# Which effect blurs which edge of a buried layer?

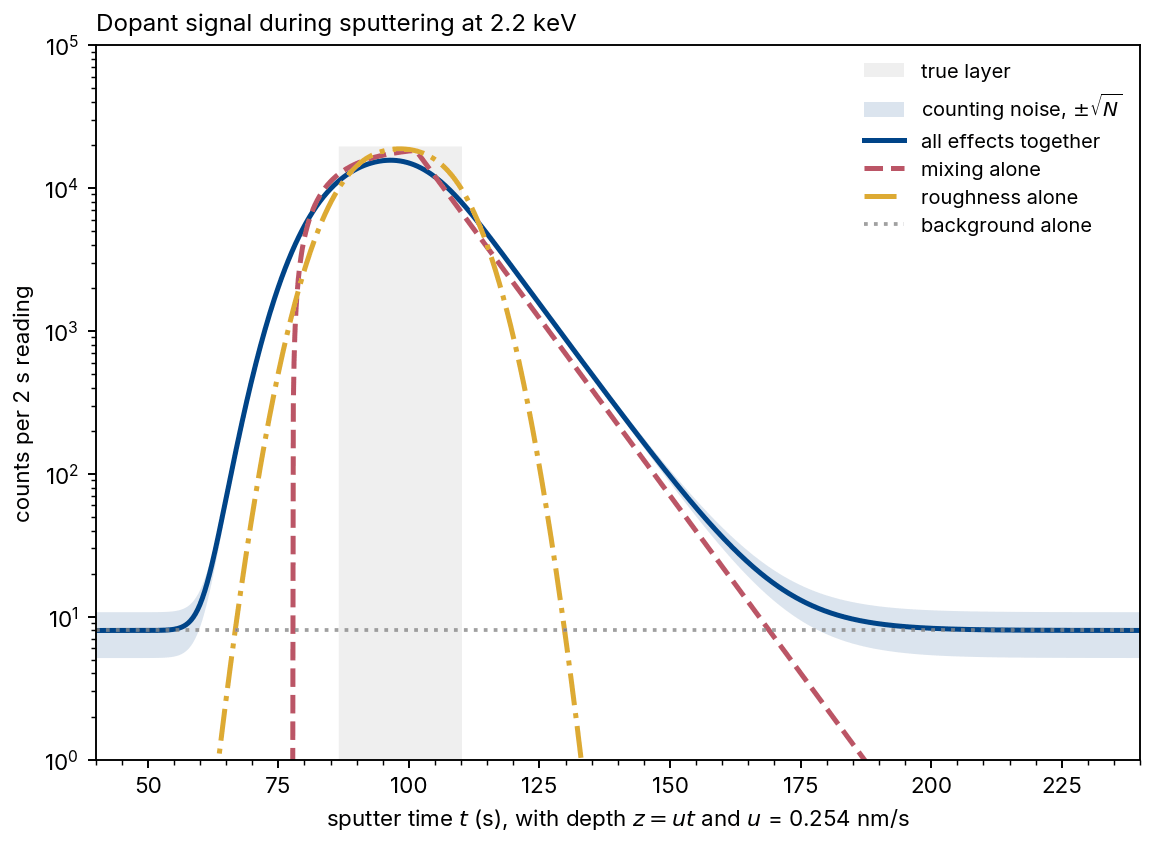

An ion beam erodes a solid containing a 6 nm dopant layer, while a detector counts the dopant atoms released. The curves are model calculations with parameters typical of a dopant in silicon. Beam-induced mixing stirs a zone just below the surface; roughness spreads the depths being eroded at one moment. The dashed and dash-dotted curves contain no background.

## Exercise

Call the dopant detectable while it contributes at least as many counts as the background.

1. You can eliminate either mixing or roughness. Which choice shortens the detectable tail more, and by how many nanometres?
2. Which choice delays the first detection more?
3. Where does the background matter?

## Solution

**1.** The solid curve includes background, so its detection limit lies at twice the dotted level, 16 counts. It falls to this value near 171 s. The single-effect curves reach their limit where they cross the dotted line itself.

- Without roughness (dashed): about 169 s, a gain of $2\ \text{s}\times0.254\ \text{nm/s}\approx0.5$ nm.
- Without mixing (dash-dotted): about 130 s, a gain of $41\times0.254\approx10$ nm.

Eliminate mixing. Each slice eroded from the stirred zone removes the same fraction of its remaining dopant, giving an exponential tail, straight on this axis. Gaussian roughness raises that tail by a constant factor but leaves its slope unchanged, as the nearly parallel solid and dashed lines show between 125 and 150 s.

**2.** Apply the same test on the left. The solid curve passes 16 counts near 61 s. The dash-dotted curve reaches the dotted line about 6 s later, the dashed curve about 17 s later. The ranking reverses: eliminating roughness now gains about 4 nm, eliminating mixing only 1.5 nm. Mixing alone starts abruptly, when the stirred zone first touches the layer; roughness turns that start into a gradual rise.

**3.** At the maximum, background supplies roughly 8 counts in 16,000, or 0.05%: negligible. It equals the dopant contribution at the two detection limits and dominates outside them.

Time and hardware: the run behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
